\section*{How a collisional sheath divides its energy between ions and fast neutrals}

An ion that crosses a sheath with charge-exchange collisions hands part of the energy it has gained to neutral atoms, which then fly on to the wafer. The problems below derive the mean energy of the ions at the wafer, the number of fast neutrals per ion and their mean energy. The last problem applies the results to Kr$^+$ ions and fast Kr atoms in a low-pressure etcher.

The model rests on these premises.
\begin{itemize}
\item The sheath is steady and one-dimensional. The coordinate $x$ runs from the sheath edge at $x=0$ to the wafer at $x=L$, and $s=x/L$.
\item The field is prescribed: it points toward the wafer and grows linearly from zero at the edge. The total voltage drop is $V_0>0$.
\item Ions carry the charge $+e$ and enter the sheath at rest. No ions are created by ionization or lost by recombination inside it.
\item The sole collision is resonant charge exchange. The fast ion becomes a fast neutral with unchanged velocity, and the struck atom becomes an ion at rest.
\item The mean free path $\lambda$ for charge exchange does not depend on position or ion energy. The collision parameter is $a=L/\lambda$.
\item Fast neutrals reach the wafer without further collisions.
\end{itemize}

\subsection*{Problem 1: Energy gained between two points}

Find the field from $V_0$ and $L$. Then find the kinetic energy at $s$ of an ion that started at rest at $s_0<s$ and had no collision in between.

\textbf{Solution.} Let $\mathcal{E}_w$ be the field at the wafer, so that $\mathcal{E}(x)=\mathcal{E}_w x/L$. Its integral over the sheath must equal the voltage drop:
\begin{equation}
V_0=\int_0^L \mathcal{E}_w\frac{x}{L}\,dx=\frac{\mathcal{E}_w L}{2},
\qquad \mathcal{E}_w=\frac{2V_0}{L}.
\label{eq:field}
\end{equation}
The voltage drop between the edge and $x$ is therefore $V_0x^2/L^2=V_0s^2$. The ion gains the charge times the voltage drop between its two positions:
\begin{equation}
E(s_0\to s)=eV_0\,(s^2-s_0^2).
\label{eq:gain}
\end{equation}
An ion that crosses the whole sheath freely arrives with $eV_0$. An ion born halfway across arrives with $\frac{3}{4}eV_0$, because the first half of a linear-field sheath holds one quarter of the voltage. The ion mass does not enter.

\subsection*{Problem 2: Where the ions come from}

Consider the ions that cross the plane $s$. What fraction of them has come from the sheath edge without a collision, and what fraction was born by charge exchange between $s_0$ and $s_0+ds_0$? How many fast neutrals are made in the whole sheath per ion that reaches the wafer?

\textbf{Solution.} Each charge exchange removes one moving ion and supplies one new ion at the same place. The field then drives the new ion toward the wafer. With no other source or loss, the steady ion flux $\Gamma$ is the same at every $x$.

An ion has the probability $dx/\lambda=a\,ds$ of an exchange in the interval $dx$. Its probability of traveling from $s_0$ to $s$ without one is therefore $\exp[-a(s-s_0)]$. Ions from the edge make up the fraction $\exp(-as)$ of the flux at $s$.

In the interval $ds_0$, exchanges occur at the rate $\Gamma a\,ds_0$ per unit wafer area, and each yields one new ion. The fraction of the flux at $s$ that was born there is
\begin{equation}
dP(s_0)=a\exp[-a(s-s_0)]\,ds_0 .
\label{eq:birth}
\end{equation}
The two groups together account for every ion:
\begin{equation}
\exp(-as)+\int_0^s a\exp[-a(s-s_0)]\,ds_0=1 .
\label{eq:norm}
\end{equation}
This agrees with the constant flux.

Each exchange also makes one fast neutral. Over the whole sheath the rate per unit area is $\Gamma a\int_0^1ds=\Gamma a$, and $\Gamma$ ions reach the wafer per unit area and time. Hence $a$ fast neutrals are made per arriving ion, and since none is lost, $a$ of them arrive.

\subsection*{Problem 3: Mean energy of the ions}

Find the mean ion energy at a plane $s$, written as $eV_0\,w(s)$. Evaluate it at the wafer.

\textbf{Solution.} Weight the energy of equation (\ref{eq:gain}) with the fractions found in Problem 2:
\begin{equation}
w(s)=s^2\exp(-as)+\int_0^s a\exp[-a(s-s_0)]\,(s^2-s_0^2)\,ds_0 .
\label{eq:wstart}
\end{equation}
The factor $a\exp[-a(s-s_0)]$ is the derivative of $\exp[-a(s-s_0)]$ with respect to $s_0$. Integration by parts gives a boundary term $-s^2\exp(-as)$, which cancels the first term. What remains is
\begin{equation}
w(s)=2\int_0^s s_0\exp[-a(s-s_0)]\,ds_0 .
\label{eq:wint}
\end{equation}
A second integration by parts yields
\begin{equation}
w(s)=\frac{2}{a^2}\left[as-1+\exp(-as)\right].
\label{eq:w}
\end{equation}
At the wafer $s=1$, and the mean ion impact energy is
\begin{equation}
\bar E_i=eV_0R,\qquad
R=w(1)=\frac{2\left[a-1+\exp(-a)\right]}{a^2}.
\label{eq:R}
\end{equation}
The number $R$ is the mean ion energy as a fraction of the full sheath energy.

\subsection*{Problem 4: Energy carried by the fast neutrals}

Find the energy that fast neutrals bring to the wafer per arriving ion, and the mean energy of one fast neutral. Obtain both from the collisions themselves, without assuming an energy balance.

\textbf{Solution.} The exchange probability does not depend on ion energy. The ions that undergo exchange at $s$ are therefore a fair sample of all ions there, and their mean energy is $eV_0w(s)$. Each passes its whole kinetic energy to the neutral it becomes. Per arriving ion there are $a\,ds$ exchanges in $ds$, so the neutrals bring the energy $eV_0Q$ with
\begin{equation}
Q=a\int_0^1 w(s)\,ds .
\label{eq:Q}
\end{equation}
Differentiating equation (\ref{eq:wint}) with respect to $s$ gives
\begin{equation}
\frac{dw}{ds}=2s-a\,w .
\label{eq:ode}
\end{equation}
The first term on the right is the gain from the field, and the second is the transfer to neutrals. Integrate from $0$ to $1$ with $w(0)=0$ and $w(1)=R$:
\begin{equation}
R=1-Q,\qquad Q=1-R .
\label{eq:balance}
\end{equation}
Per arriving ion, the ion and the neutrals together bring exactly $eV_0$. This energy is shared among $a$ neutrals and one ion. The mean energy of a fast neutral is
\begin{equation}
\bar E_n=\frac{eV_0(1-R)}{a}.
\label{eq:En}
\end{equation}
The mean over all arriving fast particles, ions and neutrals together, is $eV_0/(1+a)$.

\subsection*{Problem 5: From few collisions to many}

How do $\bar E_i$ and $\bar E_n$ change with $a$ at fixed $V_0$? Find their ratio for $a\to0$ and $a\to\infty$, and the value of $a$ at which ions and neutrals bring equal energy.

\textbf{Solution.} For every $s_0<s$ the exponential in equation (\ref{eq:wint}) falls as $a$ grows, so $w(s)$ falls at every $s>0$. Both mean energies then fall as well, since $R=w(1)$ and, by equations (\ref{eq:Q}) and (\ref{eq:balance}), $(1-R)/a=\int_0^1w\,ds$.

For small $a$, expand the exponential in equation (\ref{eq:R}) through third order:
\begin{equation}
R=1-\frac{a}{3}+O(a^2).
\label{eq:small}
\end{equation}
Hence $\bar E_i\to eV_0$ and $\bar E_n\to eV_0/3$. The value $\frac{1}{3}$ is the average of $s^2$ over the sheath: in this limit, an ion that does collide has come straight from the edge, and its collision is equally likely at every depth.

For large $a$, equation (\ref{eq:R}) gives $aR\to2$. The mean ion energy approaches $2eV_0/a=e\mathcal{E}_w\lambda$, which is the energy gained over one mean free path in the field at the wafer. In the same limit $a\bar E_n\to eV_0$. The ratio of the two means is
\begin{equation}
\frac{\bar E_n}{\bar E_i}=\frac{1-R}{aR}\;\to\;
\frac{1}{3}\ \ (a\to0),\qquad
\frac{1}{2}\ \ (a\to\infty).
\label{eq:ratio}
\end{equation}
Ions and neutrals bring equal energy when $R=\frac{1}{2}$. Because $R$ falls steadily from $1$ toward $0$, this happens at one value of $a$, and the numerical root of equation (\ref{eq:R}) is $a=2.56$. Below it the ions bring the larger share, above it the neutrals do.

How does the division of the energy between ions and fast neutrals change as collisions become more frequent? The plot shows the mean ion energy, the energy of all fast neutrals per arriving ion and the mean energy of a single neutral against $a$, each in units of $eV_0$ at fixed $V_0$. The neutrals together overtake the ions at $a=2.56$, although the mean energy of a single neutral falls throughout and stays below that of an ion.

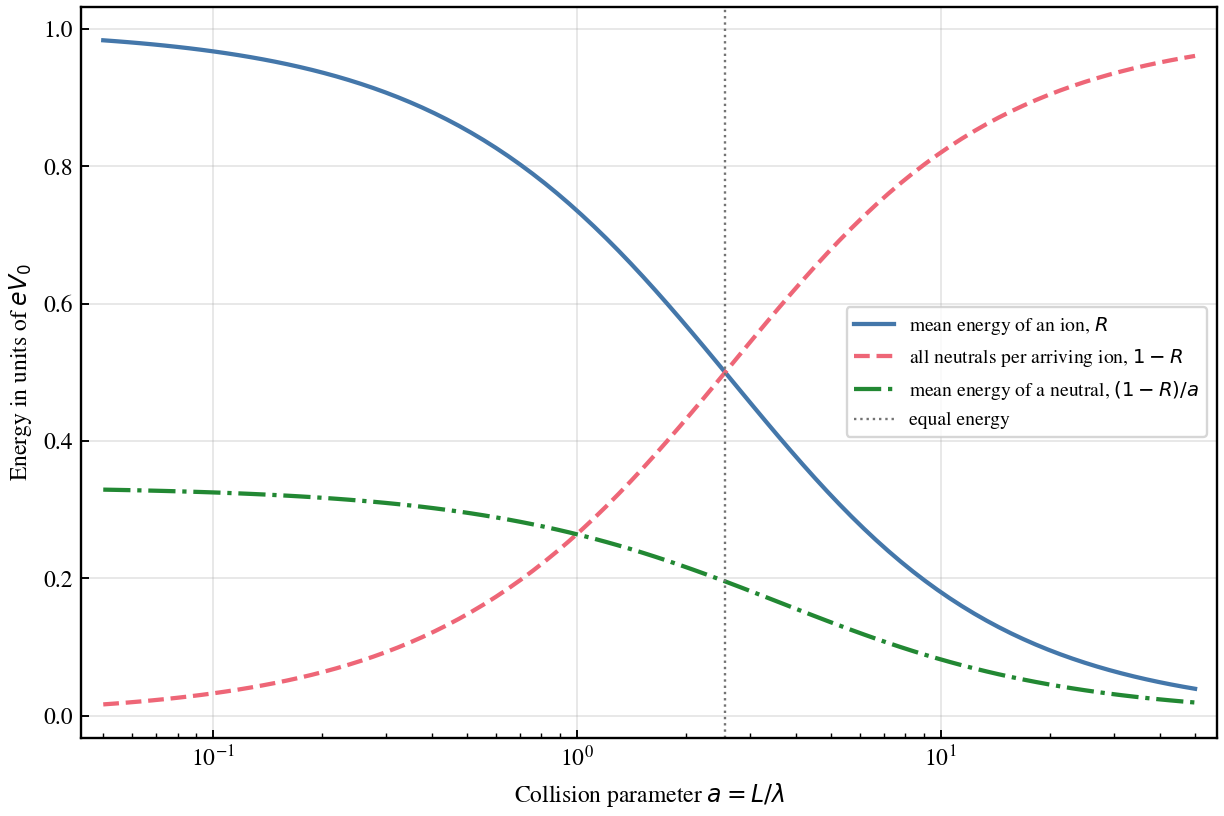

\subsection*{Problem 6: Particles above an energy threshold}

A surface process that needs a minimum impact energy $E_t$ can be driven only by particles that arrive with at least that energy. Let $\eta=E_t/(eV_0)$ with $0<\eta<1$. Find the numbers of ions and fast neutrals that arrive with more than $E_t$, each per arriving ion.

\textbf{Solution.} An ion born at $s_0$ reaches the wafer with more than $E_t$ if $1-s_0^2>\eta$, that is, if $s_0<\sqrt{1-\eta}$. This is the same as having no collision between $\sqrt{1-\eta}$ and the wafer. The number is the free-flight probability over that distance:
\begin{equation}
F_i(\eta)=\exp\left[-a\left(1-\sqrt{1-\eta}\right)\right].
\label{eq:Fi}
\end{equation}
A neutral made at $s$ has more than $E_t$ if its parent ion was born at $s_0<\sqrt{s^2-\eta}$. This requires $s>\sqrt{\eta}$. Multiply the number of exchanges $a\,ds$ by the free-flight probability from $\sqrt{s^2-\eta}$ to $s$, and add up:
\begin{equation}
F_n(\eta)=a\int_{\sqrt{\eta}}^{1}
\exp\left[-a\left(s-\sqrt{s^2-\eta}\right)\right]ds .
\label{eq:Fn}
\end{equation}
These counts must reproduce the mean energies, because the integral of such a count over the threshold equals the total energy. For the ions, set $q=\sqrt{1-\eta}$, so that $d\eta=-2q\,dq$:
\begin{equation}
\int_0^1F_i\,d\eta=2\int_0^1q\exp[-a(1-q)]\,dq=R .
\label{eq:checki}
\end{equation}
For the neutrals, exchange the order of integration and set $q=\sqrt{s^2-\eta}$:
\begin{equation}
\int_0^1F_n\,d\eta
=a\int_0^1\left\{2\int_0^s q\exp[-a(s-q)]\,dq\right\}ds
=a\int_0^1w(s)\,ds=1-R .
\label{eq:checkn}
\end{equation}
Both agree with Problems 3 and 4.

\subsection*{Problem 7: Kr$^+$ and fast Kr in a low-pressure etcher}

A krypton discharge has a wafer sheath with $a=0.5$. The following model parameters are assumed: sheath voltage $V_0=200$~V, sheath thickness $L=5$~mm, charge-exchange cross section $\sigma=0.5$~nm$^2$, gas temperature $T=400$~K and process threshold $E_t=50$~eV.

(a) Which gas pressure belongs to this $a$?
(b) What are the mean energies of the ions and the fast neutrals, and how is the power divided?
(c) How many particles of each kind exceed the threshold?
(d) What changes if the gas pressure is doubled at fixed $V_0$, $L$ and $T$?

\textbf{Solution.} (a) The mean free path is $\lambda=L/a=10$~mm. With the gas density $n=1/(\sigma\lambda)$ and the ideal-gas law,
\begin{equation}
p=nk_BT=\frac{a\,k_BT}{\sigma L}=1.10\ \mathrm{Pa}.
\label{eq:p}
\end{equation}

(b) Equation (\ref{eq:R}) gives $R=0.852$. The mean impact energies follow from equations (\ref{eq:R}) and (\ref{eq:En}):
\begin{equation}
\bar E_i=170\ \mathrm{eV},\qquad
\bar E_n=59.1\ \mathrm{eV}.
\label{eq:means}
\end{equation}
One fast Kr atom arrives for every two Kr$^+$ ions. With the ion flux $\Gamma$, the total power per unit area is $\Gamma eV_0$. The ions bring the fraction $R$ of it, and the neutrals bring the remaining 14.8\,\%.

(c) The scaled threshold is $\eta=0.250$. Equation (\ref{eq:Fi}) gives $F_i=0.935$, and numerical integration of equation (\ref{eq:Fn}) gives $F_n=0.225$. Dividing $F_n$ by the $a$ neutrals per ion shows that 45.0\,\% of the fast neutrals exceed the threshold, compared with 93.5\,\% of the ions.

(d) Doubling the pressure at fixed temperature doubles $n$, halves $\lambda$ and doubles $a$. The same formulas then give the second column of numbers.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $a=0.5$ & $a=1.0$\\
\hline
Pressure (Pa) & 1.10 & 2.21\\
Mean ion energy (eV) & 170 & 147\\
Mean fast-neutral energy (eV) & 59.1 & 52.8\\
Share of power brought by ions (\%) & 85.2 & 73.6\\
Share of power brought by neutrals (\%) & 14.8 & 26.4\\
Ions above $E_t$, per ion & 0.935 & 0.875\\
Neutrals above $E_t$, per ion & 0.225 & 0.405\\
\hline
\end{tabular}
\end{center}

The total energy brought per arriving ion stays at $eV_0$, while the neutral share rises from 14.8\,\% to 26.4\,\%. Both mean energies fall. The number of ions above the threshold falls too, but the number of neutrals above it rises by more, so the sum $F_i+F_n$ grows from 1.16 to 1.28. In this example, doubling the pressure thus lowers the mean impact energy and at the same time raises the number of particles per ion that exceed the threshold.